Bevel angle set by a fast-etching top layer

Student: The claim is that a layer which etches at the same speed in every direction acquires a straight bevel when a faster-etching film lies on top of it. But an isotropic layer has no preferred plane, so what selects the angle?

Lecturer: The ratio of two speeds selects it. The film is eaten away sideways at speed vf and uncovers the lower layer progressively, and the lower layer then etches at speed vs. We will show that part of the etched surface is a plane whose angle θ with the wafer plane obeys sin θ = vs/vf.

Work in a cross-section perpendicular to a long, straight mask edge, with nothing depending on position along that edge. The coordinate x runs along the wafer plane, and z is the depth, counted positive downward from the upper face of the lower layer. Etching starts at time t = 0. There are four premises.

Premise 1. The lower layer fills z ≥ 0 and is thicker than any depth the etch reaches. The film lies on it, and a rigid, inert, adherent mask covers the film for x ≥ 0. The window x < 0 is open to the etchant.

Premise 2. The film is so thin that we give it zero thickness in the geometry. In the window it is gone at t = 0. Under the mask its edge advances at the constant speed vf, and etchant fills the gap left behind.

Premise 3. The lower layer etches isotropically at the constant speed vs, in the sense of Huygens's construction. A surface point wetted at time τ has, by time t, removed all of that layer within a distance vs(t − τ) of itself. A point of the layer is gone as soon as one such disc contains it.

Premise 4. The speeds satisfy 0 < vs < vf.

Student: Why do you need the mask? And how can the speeds be constant when the etchant has to travel along a narrow gap?

Lecturer: Without the mask the film would be attacked from above everywhere at once, the whole lower layer would be uncovered at the same instant, and it would recede as a horizontal plane. The mask makes the etchant enter the film from its edge. The constancy of the speeds is an assumption: in premises 2 and 3 we suppose that the supply of reactants and the removal of products leave both speeds unchanged, in the gap as well as in the window.

Now label the points of the upper face of the lower layer by their position x = ξ. By premise 2, the point ξ is uncovered at the time

τ(ξ) = 0 for ξ ≤ 0,
τ(ξ) = ξ/vf for ξ ≥ 0.   (1)

Student: That ignores a second route. The etchant could tunnel through the lower layer, get ahead of the film's edge and wet the interface from below.

Lecturer: Any route starts in the window and advances at speed vf in the film or at speed vs in the lower layer. By premise 4, its x coordinate grows no faster than vf. No route therefore reaches a position ξ > 0 before the time ξ/vf, and (1) stands.

Take a point P = (x, z) in the lower layer, with z > 0. Its distance from the source at (ξ, 0) is

r = √[(x − ξ)² + z²].

The disc belonging to that source reaches P at the time

f(ξ) = τ(ξ) + r/vs.   (2)

The first term is the wait until the source is uncovered, and the second is the time spent etching from there to P. The point is removed by whichever disc arrives first, so its removal time is

T(x, z) = minimum of f(ξ) over all ξ.   (3)

The etched surface at time t is the curve T(x, z) = t.

Student: You have put all the sources on the original upper face. Every freshly exposed point inside the layer is wetted too, so it should emit its own disc.

Lecturer: It does, but those discs add nothing. Suppose an interior point Q is reached from the source ξ and then acts as a source for P. The two straight legs, from the source to Q and from Q to P, are covered at the same speed vs. By the triangle inequality their total length is at least r, so P is reached no earlier than f(ξ). The same holds for any number of legs, and the minimum in (3) is unchanged.

To find that minimum, let φ be the angle between the downward vertical and the line from the source to P, counted positive toward increasing x. Then

sin φ = (x − ξ)/r,   cos φ = z/r.

Differentiating r with respect to ξ at fixed P gives

dr/dξ = −(x − ξ)/r = −sin φ,
d²r/dξ² = 1/r − (x − ξ)²/r³ = z²/r³.

With a prime denoting d/dξ, the slope of f is

f′(ξ) = τ′(ξ) − (sin φ)/vs,   (4)

where τ′ is 0 for ξ < 0 and 1/vf for ξ > 0.

Student: Setting that to zero finds a stationary point. It could be a maximum, or one of several minima, and τ has a kink at the mask edge where the derivative does not exist.

Lecturer: On either side of the kink τ is linear, so f″ = z²/(vs·r³), which is positive. At the kink f′ jumps upward by 1/vf. Hence f′ increases strictly along the whole ξ axis. Also f grows without bound in both directions, because r does and τ is nowhere negative. So f has a single minimum, at a position we call ξ*. It lies to the left of the kink, to the right of it, or on it, and we take these cases in turn.

In the first case ξ* < 0. Equation (4) then requires sin φ = 0, so the source is directly above P and ξ* = x. This case applies for x < 0, and it gives

T = z/vs.   (5)

In the second case ξ* > 0. Equation (4) now requires 1/vf = (sin φ)/vs, so φ takes the value φ₀ defined by

sin φ₀ = vs/vf.   (6)

Premise 4 guarantees a solution with 0 < φ₀ < π/2. This angle does not depend on P: all points in this case are reached along parallel lines. The geometry of the line from the source to P gives

ξ* = x − z tan φ₀,   r = z/cos φ₀,

so the condition ξ* > 0 means x > z tan φ₀. Insert both expressions into (2), and replace 1/vf by (sin φ₀)/vs:

T = (x − z tan φ₀)(sin φ₀)/vs + z/(vs cos φ₀)
  = [x sin φ₀ + z(1 − sin²φ₀)/cos φ₀]/vs
  = (x sin φ₀ + z cos φ₀)/vs.   (7)

In the third case ξ* = 0. The slope f′ must be at most zero just left of the kink and at least zero just right of it. By (4) this means 0 ≤ sin φ ≤ vs/vf, which is the region 0 ≤ x ≤ z tan φ₀. The source is the origin, with τ = 0, and so

T = √(x² + z²)/vs.   (8)

The three regions cover the lower layer without overlapping, so T is now known at every point.

Student: Equation (6) looks like the promised result, but φ₀ is the direction of a path, measured from the vertical. I asked about the slope of a surface, measured from the wafer plane.

Lecturer: Set T = t in each region to get the surface. Equation (5) gives a flat floor at depth vs·t in the window. Equation (8) gives a circular arc of radius vs·t, centred on the origin O. Equation (7) gives

x sin φ₀ + z cos φ₀ = vs·t.   (9)

This is linear in x and z, so it is a straight line in the cross-section and a plane in three dimensions. Its slope is dz/dx = −tan φ₀. The acute angle θ that it makes with the wafer plane is therefore φ₀, and (6) becomes

sin θ = vs/vf.   (10)

The time enters (9) through the right-hand side alone, so the bevel moves parallel to itself and keeps its angle.

We can also locate its ends. Putting z = 0 in (9) gives the upper end A = (vf·t, 0), which is the edge of the film. The lower end B lies on the boundary x = z tan θ between the second and third regions, which gives

B = (vs·t sin θ, vs·t cos θ).   (11)

The radius OB points along (sin θ, cos θ), the normal of the line (9), so the bevel joins the arc tangentially. The triangle OBA thus has a right angle at B, hypotenuse OA = vf·t and side OB = vs·t. By Pythagoras's theorem the length of the bevel is

L = t√(vf² − vs²).   (12)

The etched cavity under the mask is a wedge with its apex at A, and the remaining solid lies below it.

Student: I still get a tangent. In a time t the etch goes down by vs·t at the mask edge and sideways by vf·t along the interface. Depth over width is vs/vf, so surely tan θ = vs/vf.

Lecturer: Your two points are A and C = (0, vs·t). Both lie on the etched surface, but C is where the arc meets the floor, and it is not on the bevel. You have found the inclination of the chord AC, which is smaller than θ because tan θ = (vs/vf)/cos θ exceeds vs/vf.

To use depth over width correctly, follow the bevel itself. Solving (9) for the depth gives

z = (vs·t − x sin θ)/cos θ.

At fixed x the bevel descends at the speed vs/cos θ, and at fixed z it moves sideways at the speed vs/sin θ = vf. The ratio is tan θ = vs/(vf cos θ), and multiplying by cos θ returns (10).

Student: Then the surface descends faster than vs. Doesn't that contradict premise 3?

Lecturer: No, because vs is the speed along the normal. A displacement dn along the normal to the curve T = t changes T by |∇T|·dn, so the normal speed is 1/|∇T|. From (7),

∇T = (sin θ, cos θ)/vs,

whose magnitude is 1/vs. The normal speed is vs, as required. The vertical speed is greater because a point at depth z is reached first from a source lying a distance z tan θ nearer the window, and that source was uncovered earlier than the one overhead. The route straight down from overhead takes the time x/vf + z/vs. Subtracting (7) shows that it arrives late by

Δt = z(1 − cos θ)/vs.   (13)

Student: My remaining objection is premise 2. A film of zero thickness cannot admit any liquid. What does "very thin" mean for a film of thickness h?

Lecturer: Replace premise 2 by the following. The film occupies −h ≤ z ≤ 0, is intact at t = 0, and etches isotropically at speed vf from its exposed upper face in the window. The mask edge is now at (0, −h). A point of the interface in the window is a distance h from the exposed face. For a point under the mask, the nearest exposed point is the mask edge. A detour through the lower layer is both longer and slower, so the uncovering times are

τₕ(ξ) = h/vf for ξ ≤ 0,
τₕ(ξ) = √(ξ² + h²)/vf for ξ ≥ 0.   (14)

For ξ ≥ 0 we have ξ ≤ √(ξ² + h²) ≤ ξ + h. Comparing (14) with (1), every source is therefore delayed by an amount between 0 and h/vf. The minimum over sources, which we call Tₕ, inherits these bounds:

T ≤ Tₕ ≤ T + h/vf.   (15)

The surface at time t thus lies between the thin-film surfaces for the times t − h/vf and t. Since those move at the normal speed vs, they are a distance vs·h/vf = h sin θ apart. That distance stays fixed while the bevel length (12) grows in proportion to t.

Student: That bounds the position. The slope could still be different.

Lecturer: We can calculate the slope too. Use τₕ in (2) and (4). Its derivative is zero for ξ < 0 and equals ξ/[vf√(ξ² + h²)] for ξ > 0, which rises continuously from zero. So f′ still increases strictly, and the single minimum is where f′ = 0. For a source under the mask this gives

sin φ = (vs/vf)·ξ/√(ξ² + h²).   (16)

When P is moved, the minimising source moves too, but that shift does not change f to first order because f′ = 0. The gradient of Tₕ therefore comes from differentiating r/vs at fixed ξ, and it equals (sin φ, cos φ)/vs. The normal is tilted by φ from the vertical, so φ is the local inclination of the surface produced by the source ξ.

The factor multiplying vs/vf in (16) is 1/√(1 + s), with s = h²/ξ². This function of s is convex, so it lies above its tangent line 1 − s/2, and it is less than 1 for s > 0. Hence

0 < 1 − (sin φ)/(sin θ) ≤ h²/(2ξ²).   (17)

That is the meaning of "very thin": the film thickness is small compared with the distance ξ from the mask edge to the source of the part of the bevel in question.

Student: And if the film is hardly faster than the lower layer? The bevel should disappear, yet (10) gives a steep angle.

Lecturer: Both statements hold. As vf approaches vs from above, θ tends to π/2, while the length (12) at fixed t tends to zero. The point B merges with A, and the arc becomes a quarter circle. Under premises 1 to 4, a straight bevel of nonzero length exists at every t > 0. Its angle depends on the ratio of the speeds, so multiplying both by the same factor changes the size of the profile at a given time and leaves θ the same.

Student: Then put numbers to it for an InAlAs film above InGaAs in an HCl-based etchant, and check the angle without using (10).

Lecturer: Take a model of that stack, in which we assume that the InAlAs is the fast film and that the InGaAs obeys premises 1 and 3. Assume vf = 5 nm/s, vs = 2 nm/s and a film thickness h = 5 nm. These are assumed round parameters, so the results belong to the model and are not measured properties of the materials. Etch for t = 100 s.

With the film treated as thin, (10) gives sin θ = 0.40, or θ = 23.58°. The film is undercut by vf·t = 500 nm, and the floor in the window is 200 nm deep. By (11), the bevel ends at x = 80 nm and z = 183 nm, and by (12) its length is 458 nm. Your chord AC is inclined at 21.80°. At the midpoint of the bevel, the straight-down route arrives late by 3.83 s, according to (13).

Setting T = t in (5), (8) and (7) gives the flat floor, the arc and the straight bevel, drawn here for sin θ = 0.40 at t = 100 s and at half that time, with both coordinates divided by the final undercut U = 500 nm. The bevel moves parallel to itself as it lengthens. Your chord AC cuts across the arc and is less steep than the bevel, which runs only from A to B.

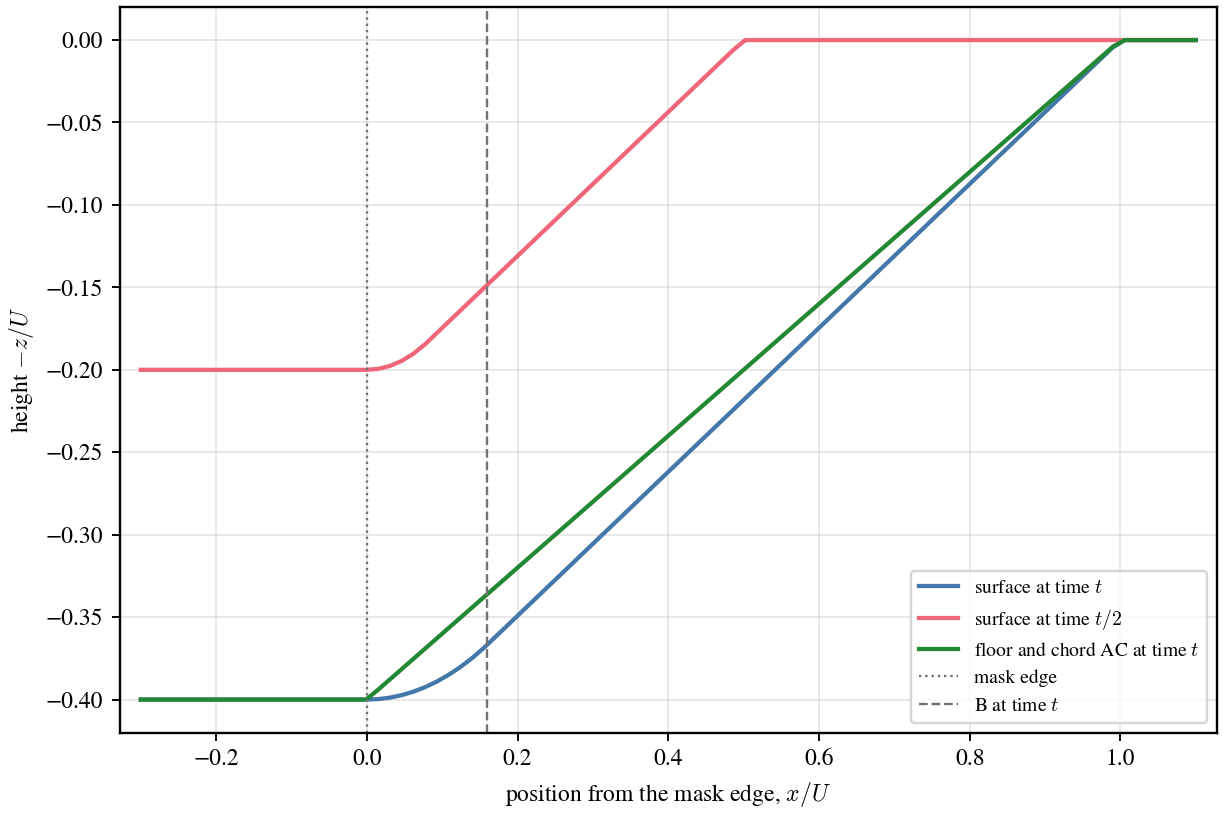

For the check, go back to premise 3. At position x, the disc from the source ξ extends to a depth whose square is vs²(t − ξ/vf)² − (x − ξ)². Maximising this numerically over ξ gives a depth of 109.11 nm at x = 250 nm, and 54.55 nm at x = 375 nm. The line through these two points is inclined at 23.58°, in agreement with (10).

Finally, restore the film thickness. By (15), the surface is displaced by at most h sin θ = 2.0 nm. For the source halfway along the undercut, at ξ = 250 nm, (16) gives a local inclination that falls short of the thin-film angle of 23.58° by 0.0050°.